# Minority-spin potential and kernel at full spin polarisation

A free hydrogen atom, the radical of a hydrogen plasma, has one spin-up electron and no spin-down electron. A Kohn–Sham calculation of its empty spin-down levels needs a spin-down potential at zero spin-down density. This tutorial derives two statements about that limit:

- The PBE correlation potential of the minority spin diverges as the inverse cube root of the minority density.
- In the local spin-density approximation (LSDA) the potential stays finite, but its derivative, the kernel, diverges as the minority density to the power $-2/3$.

## Conventions and functionals

Formulas are in Hartree atomic units, with lengths in Bohr radii. The spin densities are $n_a$ (up, majority) and $n_b$ (down, minority). Define

$$n=n_a+n_b,\qquad \zeta=\frac{n_a-n_b}{n},\qquad x=1-\zeta=\frac{2n_b}{n},\qquad p=|\nabla n|.$$

Full polarisation is the limit $x\to0^+$ at fixed $n_a>0$. The potential and the kernel are

$$v_b(\mathbf r)=\frac{\delta E}{\delta n_b(\mathbf r)},\qquad f_{bb}(\mathbf r,\mathbf r')=\frac{\delta^2E}{\delta n_b(\mathbf r)\,\delta n_b(\mathbf r')}.$$

In LSDA the kernel is a local factor times $\delta(\mathbf r-\mathbf r')$, and $f_{bb}$ then denotes that factor.

**Local correlation.** With $r_s=(3/4\pi n)^{1/3}$ and $d=2^{4/3}-2$, the Perdew–Wang correlation energy per electron is

$$\varepsilon(n,\zeta)=\varepsilon_0+\alpha_c\frac{f(\zeta)}{f''(0)}(1-\zeta^4)+\Delta\,f(\zeta)\,\zeta^4,\qquad \Delta=\varepsilon_1-\varepsilon_0,$$

$$f(\zeta)=\frac{(1+\zeta)^{4/3}+(1-\zeta)^{4/3}-2}{d},\qquad f''(0)=\frac{8}{9d}.$$

The functions $\varepsilon_0$, $\varepsilon_1$ and $-\alpha_c$ of $r_s$ share the form

$$G=-2a(1+a_1r_s)\ln\!\left[1+\frac{1}{2a\,(b_1r_s^{1/2}+b_2r_s+b_3r_s^{3/2}+b_4r_s^2)}\right]$$

with these defining parameters:

| | $\varepsilon_0$ | $\varepsilon_1$ | $-\alpha_c$ |
|---|---|---|---|
| $a$ | 0.031091 | 0.015545 | 0.016887 |
| $a_1$ | 0.21370 | 0.20548 | 0.11125 |
| $b_1$ | 7.5957 | 14.1189 | 10.357 |
| $b_2$ | 3.5876 | 6.1977 | 3.6231 |
| $b_3$ | 1.6382 | 3.3662 | 0.88026 |
| $b_4$ | 0.49294 | 0.62517 | 0.49671 |

**PBE correlation.** The energy is $E_c=\int n\,(\varepsilon+H)\,d^3r$ with

$$H=\gamma\phi^3\ln\!\left[1+\frac{\beta}{\gamma}\,t^2\,\frac{1+At^2}{1+At^2+A^2t^4}\right],\qquad A=\frac{\beta/\gamma}{e^{-\varepsilon/(\gamma\phi^3)}-1},$$

$$\phi=\tfrac12\left[(1+\zeta)^{2/3}+(1-\zeta)^{2/3}\right],\qquad t^2=\frac{\tau}{\phi^2},\qquad \tau=\frac{\pi p^2}{16\,(3\pi^2n)^{1/3}\,n^2}.$$

Here $\beta$ = 0.066725 and $\gamma=(1-\ln2)/\pi^2$.

**Which derivative of $H$ appears.** Treat $H$ as a function of four independent arguments, $H(\varepsilon,\phi,n,p)$. Subscripts denote partial derivatives, so $H_\phi$ is taken at fixed $\varepsilon$, $n$ and $p$. The variable $\phi$ then acts in three places: the prefactor $\phi^3$, the reduced gradient $t$ and the function $A$.

The small-gradient limit shows why this matters. There $H\to\beta\phi^3t^2=\beta\phi\tau$, so $H_\phi\to\beta\tau$. Holding $t$ fixed instead would give $3\beta\phi^2t^2=3\beta\tau$, three times too much.

## The result

For $n_b\to0^+$, with $H_\phi$ evaluated at $\zeta=1$,

$$\boxed{\,v_b^{\rm PBE,c}=\frac23\,H_\phi\left(\frac{2n_b}{n}\right)^{-1/3}+O(1)\,}$$

For LSDA exchange and correlation together,

$$\boxed{\,f_{bb}^{\rm LSDA}=B\,n_b^{-2/3}+O(1),\qquad B=-\frac13\left(\frac6\pi\right)^{1/3}+\frac{4}{9}\,\frac{2^{4/3}}{d}\,\Delta\,n_a^{-1/3}\,}$$

while $v_b^{\rm LSDA}$ tends to a finite value. The potential diverges where $H_\phi\neq0$, and the kernel diverges where $B\neq0$.

Both derivations let the minority density vanish with a fixed shape, $n_b=\lambda g(\mathbf r)$ with $\lambda\to0^+$. They work in a shell $\Omega$ around the nucleus, $r_1<r<r_2$ with $r_1>0$. In this shell $n_a$ and $g$ are smooth and positive, and $\nabla n_a\neq0$.

## Route 1: pointwise chain rule

### Step 1. The Euler–Lagrange expression

The PBE correlation energy density is $e=n(\varepsilon+H)$. It depends on the density gradients through $p=|\nabla n|$, so

$$v_b=\frac{\partial e}{\partial n_b}-\nabla\cdot\left(nH_p\,\frac{\nabla n}{p}\right).$$

### Step 2. The derivative of the polarisation

At fixed $n_a$,

$$\frac{\partial n}{\partial n_b}=1,\qquad \frac{\partial\zeta}{\partial n_b}=-\frac{2n_a}{n^2}=-\frac{1+\zeta}{n}.$$

The chain rule gives

$$\frac{\partial e}{\partial n_b}=\varepsilon+H+n\left[(1+H_\varepsilon)\,\varepsilon_n+H_n\right]-(1+\zeta)(1+H_\varepsilon)\,\varepsilon_\zeta-(1+\zeta)H_\phi\,\phi'(\zeta).$$

### Step 3. Finding the singular term

The derivative $\varepsilon_\zeta$ contains $f$ and

$$f'(\zeta)=\frac{4}{3d}\left[(1+\zeta)^{1/3}-x^{1/3}\right].$$

Both are finite at $x=0$, so $\varepsilon_\zeta$ is finite. The factor $\phi'$ behaves differently:

$$\phi'(\zeta)=\frac13\left[(1+\zeta)^{-1/3}-x^{-1/3}\right].$$

Its second term diverges. Insert it into the last term of Step 2:

$$-(1+\zeta)H_\phi\phi'=\frac{1+\zeta}{3}\,H_\phi\left[x^{-1/3}-(1+\zeta)^{-1/3}\right]=\frac23H_\phi\,x^{-1/3}+O(1).$$

The sign is worth following. Adding minority density lowers $\zeta$, and lowering $\zeta$ raises $\phi$. The two minus signs cancel, so a positive $H_\phi$ gives a repulsive potential.

### Step 4. The divergence term stays finite

The divergence in Step 1 differentiates $H_p$ in space, which produces a factor $\nabla\phi=\phi'\nabla\zeta$. This could bring in the same singularity. With $\nabla\zeta=-\nabla x$,

$$\nabla\phi=-\frac13\left[(1+\zeta)^{-1/3}-x^{-1/3}\right]x\,\nabla\ln x=O(x^{2/3})\,\nabla\ln x.$$

For $n_b=\lambda g$ the logarithmic gradient is $\nabla\ln x=\nabla\ln g-\nabla\ln n$, which stays bounded in $\Omega$ as $\lambda\to0$. Hence $\nabla\phi\to0$. The other factors contain $n$, $p$, $\varepsilon$ and their gradients, all bounded in $\Omega$. The divergence term is therefore $O(1)$, and Step 3 supplies the boxed potential.

### Step 5. The LSDA potential

Set $H=0$ in Step 2:

$$v_b^{\rm c}=\varepsilon+n\varepsilon_n-(1+\zeta)\varepsilon_\zeta.$$

At $\zeta=1$ one has $f=1$ and $f'=4\cdot2^{1/3}/(3d)$. The limit is

$$v_b^{\rm c}\to\varepsilon_1-\frac{r_s}{3}\frac{d\varepsilon_1}{dr_s}-2\left[-\frac{4\alpha_c}{f''(0)}+\Delta\left(f'(1)+4\right)\right].$$

This is finite. The exchange energy density $-\tfrac34(6/\pi)^{1/3}(n_a^{4/3}+n_b^{4/3})$ adds $-(6n_b/\pi)^{1/3}$ to $v_b$, which tends to zero.

### Step 6. The LSDA kernel

Differentiate once more with respect to $n_b$. The singular correlation term comes from the second derivative in $\zeta$:

$$f_{bb}^{\rm c}=\frac{(1+\zeta)^2}{n}\,\varepsilon_{\zeta\zeta}+O(1).$$

The second derivative of the interpolation function is

$$f''(\zeta)=\frac{4}{9d}\left[(1+\zeta)^{-2/3}+x^{-2/3}\right].$$

In the $\alpha_c$ term, $f''$ is multiplied by $1-\zeta^4=O(x)$, so the product vanishes as $x^{1/3}$. The $\Delta$ term keeps its singularity:

$$f_{bb}^{\rm c}=\frac4n\,\Delta\,\frac{4}{9d}\left(\frac{2n_b}{n}\right)^{-2/3}+O(1)=\frac49\,\frac{2^{4/3}}{d}\,\Delta\,n_a^{-1/3}\,n_b^{-2/3}+O(1).$$

The exchange potential contributes $-\tfrac13(6/\pi)^{1/3}n_b^{-2/3}$. The sum is the boxed kernel.

## Route 2: energy of a fractional spin-down charge

This route never forms the Euler–Lagrange expression. It adds a small amount of spin-down density, expands the energy, and reads the potential and the kernel from variations of that expansion.

### Step 1. Expand the energy in the added charge

Let $n_b=\lambda g$ at fixed $n_a$, and let $E_\Omega$ be the part of $E_c$ from the shell. Since $1+\zeta=2-x$,

$$\phi=\tfrac12\left[(2-x)^{2/3}+x^{2/3}\right]=2^{-1/3}+\tfrac12x^{2/3}+O(x).$$

The density, its gradient and $\varepsilon$ change by $O(\lambda)$. The leading energy change thus comes from $\phi$:

$$E_\Omega(\lambda)-E_\Omega(0)=\lambda^{2/3}K[g]+O(\lambda),\qquad K[g]=\frac12\int_\Omega n_aH_\phi\left(\frac{2g}{n_a}\right)^{2/3}d^3r.$$

Here $H_\phi$ is evaluated at $n_b=0$, so it does not depend on $g$. The energy is continuous at $\lambda=0$, but for $K\neq0$ its slope is not finite there.

### Step 2. Vary the shape

Replace $g$ by $g+\eta h$, where $h$ is smooth, vanishes outside a closed region inside $\Omega$ and satisfies $|h|\le g$. Take $|\eta|<\tfrac12$, so the minority density remains positive.

Put $y=\lambda^{1/3}$. Every ingredient of the energy density is a smooth function of $y$ and $\eta$, because fractional powers of $n_b$ enter as powers of $y\,(g+\eta h)^{1/3}$. Taylor's theorem in $y$ then gives

$$E_\Omega=E_\Omega(0)+y^2K[g+\eta h]+y^3R(y,\eta),$$

with $R$ smooth in both arguments. This form allows differentiation with respect to $\eta$ term by term.

### Step 3. Read off the potential

The variation of the minority density is $\lambda\eta h$. The definition of the functional derivative therefore reads

$$\left.\frac{\partial E_\Omega}{\partial\eta}\right|_{\eta=0}=\lambda\int v_b\,h\,d^3r.$$

Insert the expansion and divide by $\lambda=y^3$:

$$\int v_b\,h\,d^3r=\lambda^{-1/3}\int\frac{\delta K}{\delta g}\,h\,d^3r+O(1).$$

The functional $K$ contains no gradient of $g$, so its derivative is an ordinary one:

$$\frac{\delta K}{\delta g}=\frac12\,n_aH_\phi\,\frac23\left(\frac{2}{n_a}\right)^{2/3}g^{-1/3}=\frac23H_\phi\left(\frac{2g}{n_a}\right)^{-1/3}.$$

Multiplication by $\lambda^{-1/3}$ turns $g$ into $n_b$. Because $h$ is arbitrary within the stated conditions, the leading term of $v_b$ is the boxed one.

### Step 4. The LSDA kernel from the second variation

For LSDA, the energy has no $\lambda^{2/3}$ term, since $\phi$ is absent. The same expansion gives

$$E_\Omega=E_\Omega(0)+\lambda E_1[g]+\lambda^{4/3}E_2[g]+O(\lambda^2),$$

$$E_2[g]=\int_\Omega\left[-\frac34\left(\frac6\pi\right)^{1/3}g^{4/3}+\frac{n_a\Delta}{d}\left(\frac{2g}{n_a}\right)^{4/3}\right]d^3r.$$

The functional $E_1$ is linear in $g$. It yields the finite limit of $v_b$ and drops out of the second variation. What remains is

$$\int f_{bb}\,h^2\,d^3r=\lambda^{-2}\left.\frac{\partial^2E_\Omega}{\partial\eta^2}\right|_{\eta=0}=\lambda^{-2/3}\int\frac49\left[-\frac34\left(\frac6\pi\right)^{1/3}+\frac{2^{4/3}\Delta}{d\,n_a^{1/3}}\right]g^{-2/3}h^2\,d^3r+O(1).$$

The bracket times $4/9$ equals $B$, in agreement with Route 1.

### Step 5. The PBE kernel

The second variation of $K$ gives the leading PBE correlation kernel at no extra cost. It is local, with the factor

$$-\frac{4}{9n_a}\,H_\phi\left(\frac{2n_b}{n_a}\right)^{-4/3}.$$

The PBE kernel thus diverges as $n_b^{-4/3}$ where $H_\phi\neq0$, a stronger divergence than the LSDA power $-2/3$.

## Numbers for the hydrogen atom

Take the up density of the hydrogen ground state, $n_a=e^{-2r}/\pi$, so that $|\nabla n_a|=2n_a$. As a model of a slightly occupied spin-down level, assume the same shape for it: $g=n_a$. Then $x=2\lambda/(1+\lambda)$ at every point. The table uses $\lambda$ = 0.001.

| $r$ (Bohr radii) | $H_\phi$ (eV) | Leading PBE $v_b^{\rm c}$ (eV) | LSDA limit of $v_b^{\rm c}$ (eV) | $B$ (atomic units) |
|---|---|---|---|---|
| 0.5 | 0.689 | 3.64 | −6.23 | −0.301 |
| 1 | 0.610 | 3.23 | −5.31 | −0.278 |
| 2 | 0.181 | 0.960 | −3.71 | −0.224 |
| 4 | 0.00121 | 0.00641 | −1.52 | −0.112 |

The third column holds the divergent term without the $O(1)$ remainder. At these radii $H_\phi$ is positive, so the PBE correlation potential tends to $+\infty$. The coefficient $B$ is negative there, so the LSDA kernel tends to $-\infty$.

The plot below shows the leading PBE term and the full LSDA correlation potential against $\lambda$ at $r$ = 1 Bohr radius, with $n_b=\lambda n_a$. As $\lambda$ decreases, the PBE term grows ever more steeply on the logarithmic axis, while the LSDA potential levels off at its limit of −5.31 eV.

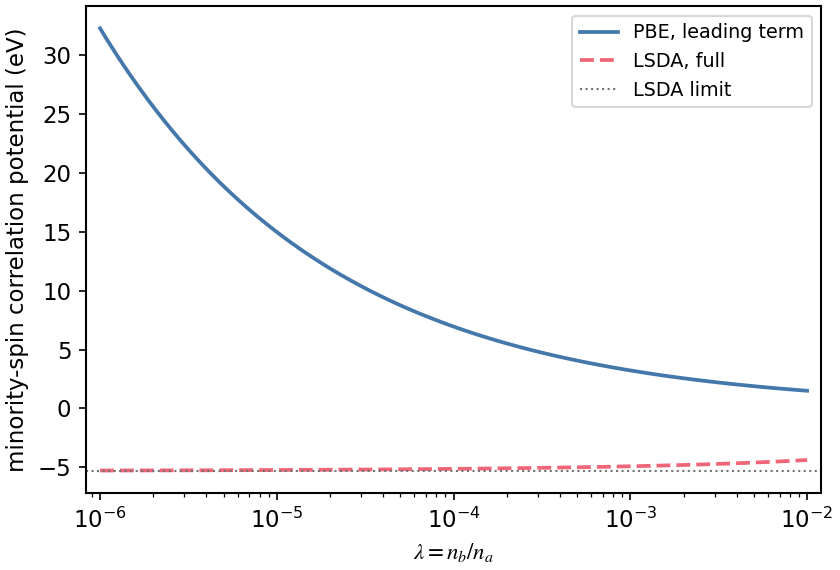

### The shift of a level

For a normalised spin-down orbital $\psi$ with $|\psi|^2=g=n_a$, the energy expansion becomes

$$E_c(\lambda)-E_c(0)=K\lambda^{2/3}+O(\lambda),\qquad K=2^{-1/3}\int n_aH_\phi\,d^3r.$$

Integration from the nucleus to 12 Bohr radii gives $K$ = 0.330 eV. As a check, the energy difference can be evaluated from the full functional, without any expansion. At $\lambda$ = 1 × 10⁻¹⁰ it gives $[E_c(\lambda)-E_c(0)]/\lambda^{2/3}$ = 0.328 eV, which agrees with $K$ to within one per cent.

The derivative of the energy is the correlation contribution to the orbital's expectation value:

$$\langle\psi|v_b^{\rm c}|\psi\rangle=\frac{dE_c}{d\lambda}=\frac23K\lambda^{-1/3}+O(1).$$

The leading term is 2.20 eV at $\lambda$ = 0.001 and 22.0 eV at $\lambda$ = 1 × 10⁻⁶. Dividing $\lambda$ by eight doubles it.

### Can PBE exchange cancel the divergence?

The minority part of the PBE exchange energy density is $-C\,n_b^{4/3}F$, with $C=\tfrac34(6/\pi)^{1/3}$ and

$$F=1+\kappa-\frac{\kappa}{1+\mu s_b^2/\kappa},\qquad s_b=\frac{|\nabla n_b|}{2(6\pi^2)^{1/3}n_b^{4/3}},$$

where $\kappa$ and $\mu$ are positive constants. With $\mu'=\mu/[4(6\pi^2)^{2/3}]$ this becomes

$$-C\,n_b^{4/3}F=-C(1+\kappa)\,n_b^{4/3}+\frac{C\kappa^2n_b^4}{\kappa n_b^{8/3}+\mu'|\nabla n_b|^2}.$$

For $n_b=\lambda g$ with $\nabla g\neq0$, the two terms scale as $\lambda^{4/3}$ and $\lambda^2$. Their contributions to $v_b$ scale as $\lambda^{1/3}$ and $\lambda$, and both vanish. PBE exchange therefore cannot cancel the correlation divergence.

For the empty spin-down levels of hydrogen this has a direct consequence. As $\lambda\to0$, the PBE potential has no finite limit at the tabulated radii. The LSDA potential has one, so the LSDA spin-down Hamiltonian can be written down at $n_b=0$.

## What each route assumes

**Both routes** assume the stated PBE and Perdew–Wang forms. The exponent $-1/3$ comes from the power $2/3$ in $\phi$, and the exponent $-2/3$ from the power $4/3$ in exchange and in $f(\zeta)$. Both routes also hold $n_a$ fixed, let $n_b$ vanish with a fixed positive shape, and exclude the nucleus, where the direction of $\nabla n_a$ is undefined.

**Route 1** assumes that the densities have the derivatives required by the Euler–Lagrange expression. It also needs a bounded $\nabla\ln(n_b/n)$, so that the divergence term stays finite. In return, it gives the potential at each point of the shell.

**Route 2** assumes that the energy density is smooth in $\lambda^{1/3}$ and in the shape parameter $\eta$, so that the expansion can be differentiated term by term. It gives the potential and the kernel through integrals against smooth test functions $h$. It needs no separate estimate of the divergence term, because $K$ contains no gradient of $g$.